\section*{One-third bound on disturb voltage in an array without select transistors}

\subsection*{Statement}

A rectangular array has $M\ge 2$ word lines and $N\ge 2$ bit lines, with one floating-gate transistor at each crossing. Word line $i$ has potential $w_i$ and bit line $j$ has potential $b_j$. The cell voltage is counted from the bit line to the control gate,
\begin{equation}
u_{ij}=w_i-b_j .
\label{eq:cell}
\end{equation}
Cell $(s,t)$ is selected and receives $u_{st}=V>0$. In what follows $i\ne s$ denotes any unselected word line and $j\ne t$ any unselected bit line. The other cells fall into three classes: row half-selected cells $(s,j)$, column half-selected cells $(i,t)$, and unselected cells $(i,j)$. The disturb voltage $D$ is the largest $|u|$ among all cells other than $(s,t)$.

\begin{enumerate}
\item \textbf{Bound.} For every choice of line potentials that gives the selected cell the voltage $V$,
\begin{equation}
D\ge \frac{V}{3}.
\label{eq:bound}
\end{equation}
\item \textbf{Attainment.} Equality holds for
\begin{equation}
w_s=b_t+V,\qquad w_i=b_t+\frac{V}{3},\qquad b_j=b_t+\frac{2}{3}V.
\label{eq:bias}
\end{equation}
With the selected bit line grounded, the unselected word lines are at $V/3$ and the unselected bit lines at $\frac{2}{3}V$.
\item \textbf{Uniqueness.} Apart from the common offset $b_t$, no other set of line potentials gives $D=V/3$.
\item \textbf{Unequal limits.} Let the magnitudes allowed in the three classes be $D_r$ (row half-selected), $D_c$ (column half-selected) and $D_u$ (unselected), none of them negative. Line potentials that respect all three limits exist if and only if
\begin{equation}
V\le D_r+D_c+D_u .
\label{eq:unequal}
\end{equation}
\end{enumerate}

\subsection*{Premises}

\begin{enumerate}
\item Each word line is an equipotential and forms the control gates of its row.
\item Each bit line is an equipotential. The source, drain, channel and well strip of every cell in a column are held at the potential of its bit line, with no select transistor in between.
\item The potentials of different lines can be set independently.
\end{enumerate}
These premises define the model array. The bound needs no tunnelling law and no value of any capacitance.

\subsection*{Proof of the bound}

Choose any unselected word line $i$ and any unselected bit line $j$. Both exist because $M\ge2$ and $N\ge2$. Add and subtract $b_j$ and $w_i$ in the voltage of the selected cell:
\begin{equation}
w_s-b_t=(w_s-b_j)-(w_i-b_j)+(w_i-b_t).
\label{eq:addsub}
\end{equation}
By the definition (\ref{eq:cell}) this is
\begin{equation}
V=u_{sj}-u_{ij}+u_{it}.
\label{eq:loop}
\end{equation}
Equation (\ref{eq:loop}) is Kirchhoff's voltage law for the path from the selected word line through cell $(s,j)$ to bit line $j$, through cell $(i,j)$ to word line $i$, and through cell $(i,t)$ to the selected bit line. The unselected cell is crossed from bit line to word line, opposite to the other two cells, and this gives its minus sign.

The triangle inequality applied to (\ref{eq:loop}) gives
\begin{equation}
V\le |u_{sj}|+|u_{ij}|+|u_{it}|\le 3D ,
\label{eq:triangle}
\end{equation}
since none of the three magnitudes exceeds $D$. Division by 3 gives (\ref{eq:bound}).

\subsection*{Proof of attainment and uniqueness}

Insert the potentials (\ref{eq:bias}) in (\ref{eq:cell}). The offset $b_t$ cancels, and the three classes receive
\begin{equation}
u_{sj}=V-\frac{2}{3}V=\frac{V}{3},\qquad
u_{it}=\frac{V}{3},\qquad
u_{ij}=\frac{V}{3}-\frac{2}{3}V=-\frac{V}{3}.
\label{eq:three}
\end{equation}
Every cell other than the selected one therefore has magnitude $V/3$, so $D=V/3$.

For uniqueness, suppose that $D=V/3$. Each of the terms $u_{sj}$, $-u_{ij}$ and $u_{it}$ in (\ref{eq:loop}) is then at most $V/3$, while their sum is $V$. If one of them were smaller than $V/3$, the sum would be smaller than $V$. Hence each equals $V/3$. From $u_{it}=V/3$ follows $w_i=b_t+V/3$. From $u_{sj}=V/3$ follows $b_j=w_s-V/3=b_t+\frac{2}{3}V$. The argument holds for every $i\ne s$ and every $j\ne t$, which fixes all potentials in (\ref{eq:bias}) relative to $b_t$.

\subsection*{Proof for unequal limits}

If the three limits are respected, the first inequality in (\ref{eq:triangle}) gives (\ref{eq:unequal}), so the condition is necessary.

For sufficiency, let (\ref{eq:unequal}) hold. Since $V>0$, the sum of the limits is positive, and the factor
\begin{equation}
\lambda=\frac{V}{D_r+D_c+D_u}
\label{eq:lambda}
\end{equation}
lies between 0 and 1. Set $w_s=b_t+V$, $w_i=b_t+\lambda D_c$ and $b_j=b_t+V-\lambda D_r$. Then $u_{it}=\lambda D_c$ and $u_{sj}=\lambda D_r$, while
\begin{equation}
u_{ij}=\lambda D_c+\lambda D_r-V=-\lambda D_u ,
\label{eq:unsel}
\end{equation}
where the last step uses $V=\lambda(D_r+D_c+D_u)$. Because $\lambda\le1$, all three limits are respected. With three equal limits $D$, condition (\ref{eq:unequal}) becomes $V\le3D$, which is the bound (\ref{eq:bound}) again.

\subsection*{Consequences for the bias scheme}

\paragraph{One common inhibit potential.} Let all unselected lines, word lines and bit lines alike, share one potential $v$. Then $u_{ij}=0$, and (\ref{eq:loop}) reduces to
\begin{equation}
V=u_{sj}+u_{it}\le 2D,\qquad\mbox{so}\qquad D\ge\frac{V}{2}.
\label{eq:half}
\end{equation}
The choice $v=b_t+V/2$ attains this value. The second inhibit potential in (\ref{eq:bias}) thus lowers the smallest attainable disturb voltage from $V/2$ to $V/3$, and in exchange the unselected cells carry a voltage of reversed sign.

The minimum of the disturb voltage moves from $V/2$ at $w_i=b_t+V/2$ down to the bound $V/3$ at $w_i=b_t+V/3$ when the unselected bit lines receive their own potential. The figure shows $D/V$ against the potential shared by all unselected word lines, with $w_s-b_t=V$ held fixed. The unselected bit lines are either at the same potential $w_i$ or midway between $w_i$ and $w_s$, which gives the smallest $D$ for each $w_i$ shown.

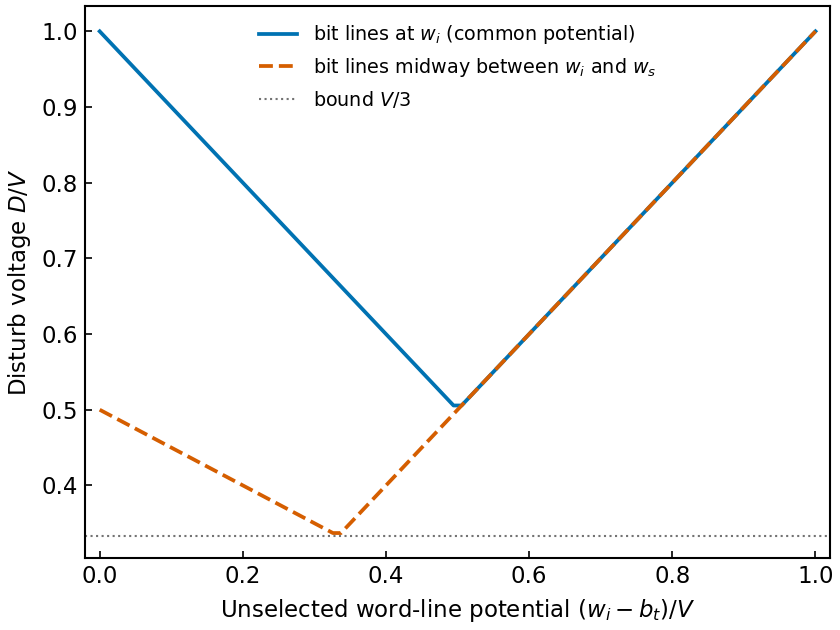

\paragraph{Choice of offset.} Setting $b_t=-V/2$ in (\ref{eq:bias}) gives
\begin{equation}
w_s=\frac{V}{2},\qquad w_i=-\frac{V}{6},\qquad b_t=-\frac{V}{2},\qquad b_j=\frac{V}{6}.
\label{eq:split}
\end{equation}
The cell voltages are unchanged, and the largest line potential relative to ground falls from $V$ to $V/2$. No offset gives less: $w_s-b_t=V$ implies that $|w_s|$ and $|b_t|$ add to at least $V$.

\paragraph{Ramps.} Equation (\ref{eq:loop}) holds at each instant. If all line potentials in (\ref{eq:bias}), with $b_t=0$, are multiplied by one factor that rises from 0 to 1, every cell voltage is multiplied by the same factor, and no disturbed cell exceeds $V/3$ during the ramp. If instead the selected word line reaches $V$ while the unselected bit lines are still at 0, the row half-selected cells receive the full voltage $V$.

\paragraph{Several cells in one row.} If several bit lines are selected together, each at potential $b_t$, and at least one bit line stays unselected, then (\ref{eq:loop}) holds for each selected cell. The bound and the potentials (\ref{eq:bias}) carry over, with $D$ now taken over all cells that are not selected.

\paragraph{Role of the missing select transistor.} The term $b_j$ cancels in (\ref{eq:addsub}) because cells $(s,j)$ and $(i,j)$ share one bit-line potential. If the bit-line side of each cell could instead be set to its own potential $p_{ij}$, the choice of $p$ equal to the word-line potential in every cell but the selected one would make all disturb voltages zero. The bound is therefore a consequence of the shared lines.

\subsection*{From cell voltage to tunnel-oxide field}

Let the floating gate have potential $\varphi$ and charge $Q$, capacitance $C_g$ to the control gate and capacitance $C_b$ to the column strip, with no other capacitance. The charge balance is
\begin{equation}
Q=C_g(\varphi-w)+C_b(\varphi-b).
\label{eq:charge}
\end{equation}
Replace $w$ by $b+u$, which gives $Q=(C_g+C_b)(\varphi-b)-C_gu$. Define the coupling ratio $\kappa=C_g/(C_g+C_b)$ and the threshold shift $\theta=-Q/C_g$. Solving for the voltage between floating gate and column strip yields
\begin{equation}
\varphi-b=\kappa\,(u-\theta).
\label{eq:fg}
\end{equation}
Negative stored charge gives $\theta>0$. Let a programmed cell have $\theta=+\theta_0$ and an erased cell $\theta=-\theta_0$, with $\theta_0>0$, and let all cells have the same $\kappa$.

For a cell voltage $u$, the larger magnitude of (\ref{eq:fg}) over the two states is $\kappa(|u|+\theta_0)$. If any disturbed cell may hold either state, the worst case over cells and data is $\kappa(D+\theta_0)$. This grows with $D$, so its minimum over all line potentials is reached at $D=V/3$. Let the whole voltage (\ref{eq:fg}) drop across a plane tunnel oxide of thickness $d$. The smallest attainable worst-case disturb field is then
\begin{equation}
F_3=\frac{\kappa}{d}\left(\frac{V}{3}+\theta_0\right).
\label{eq:F3}
\end{equation}
It occurs in erased half-selected cells, where it drives electrons onto the floating gate, and in programmed unselected cells, where it drives electrons off. With one common inhibit potential the corresponding field is
\begin{equation}
F_2=\frac{\kappa}{d}\left(\frac{V}{2}+\theta_0\right).
\label{eq:F2}
\end{equation}
An erased cell that is selected starts its programming pulse at
\begin{equation}
F_s=\frac{\kappa}{d}\,(V+\theta_0).
\label{eq:Fs}
\end{equation}

\subsection*{Number of disturb pulses}

Let every cell be programmed once, one cell at a time, with pulses of equal length. A given cell is then row half-selected $N-1$ times, column half-selected $M-1$ times and unselected $(M-1)(N-1)$ times. The total is
\begin{equation}
(N-1)+(M-1)+(M-1)(N-1)=MN-1 .
\label{eq:count}
\end{equation}
With the potentials (\ref{eq:bias}) all these pulses have magnitude $V/3$. With the common inhibit potential $b_t+V/2$, $M+N-2$ of them have magnitude $V/2$ and the rest have zero cell voltage.

To weigh lower voltage against more pulses, take the Fowler--Nordheim law for the magnitude of the tunnel current density, with the same constants $A,B>0$ for both directions:
\begin{equation}
J(F)=A F^2\exp\!\left(-\frac{B}{F}\right),\qquad
\frac{dJ}{dF}=A F\left(2+\frac{B}{F}\right)\exp\!\left(-\frac{B}{F}\right)>0 .
\label{eq:FN}
\end{equation}
Thus $J$ grows with the field magnitude $F$. Hold the stored charge of the disturbed cell fixed and sum $J$ over all disturb pulses. In the one-third scheme no pulse exceeds $F_3$, so the sum for any cell is at most $(MN-1)J(F_3)$. In the half-voltage scheme an erased cell has the field $F_2$ in $M+N-2$ pulses, so its sum is at least $(M+N-2)J(F_2)$. The ratio of the first sum to the second is therefore at most
\begin{equation}
\rho=\frac{MN-1}{M+N-2}\left(\frac{F_3}{F_2}\right)^2
\exp\!\left[-B\left(\frac{1}{F_3}-\frac{1}{F_2}\right)\right].
\label{eq:rho}
\end{equation}
If $\rho<1$, the one-third scheme gives the smaller summed disturb current for an erased cell, in spite of its larger number of pulses.

\subsection*{Numerical illustration: one-transistor EEPROM array programmed at 18 V}

The selected cell receives 18 V from control gate to column. By (\ref{eq:bound}), no choice of line potentials keeps all other cells below 6 V. The potentials (\ref{eq:bias}) with a grounded selected bit line are listed below.

\begin{center}
\begin{tabular}{lcc}
Line & Selected & Unselected\\
\hline
Word line & 18 V & 6 V\\
Bit line & grounded & 12 V
\end{tabular}
\end{center}

Both kinds of half-selected cell receive 6 V, and the unselected cells receive −6 V. One common inhibit potential would give at best 9 V on the half-selected cells.

For the fields, the model cell has an assumed coupling ratio $\kappa$ of 0.6, an assumed threshold shift $\theta_0$ of 1.5 V and an assumed tunnel-oxide thickness $d$ of 10 nm. Equations (\ref{eq:F3})--(\ref{eq:Fs}) give
\begin{center}
\begin{tabular}{lc}
Cell and scheme & Field magnitude\\
\hline
Selected, erased, start of pulse ($F_s$) & 1.17 V/nm\\
Worst disturbed, half-voltage scheme ($F_2$) & 0.630 V/nm\\
Worst disturbed, one-third scheme ($F_3$) & 0.450 V/nm
\end{tabular}
\end{center}

With an assumed Fowler--Nordheim constant $B$ of 25 V/nm, the current density at the start of programming exceeds that in the worst disturbed cell by a factor $J(F_s)/J(F_3)$ of 4.8 × 10¹⁵ in the one-third scheme. In the half-voltage scheme the factor $J(F_s)/J(F_2)$ is 3.1 × 10⁸. For an assumed array of 512 word lines and 512 bit lines, a cell undergoes 262143 disturb pulses while the array is programmed once, and (\ref{eq:rho}) gives $\rho$ = 1.7 × 10⁻⁵. This is below 1, so in this model array an erased cell has the smaller summed disturb current in the one-third scheme.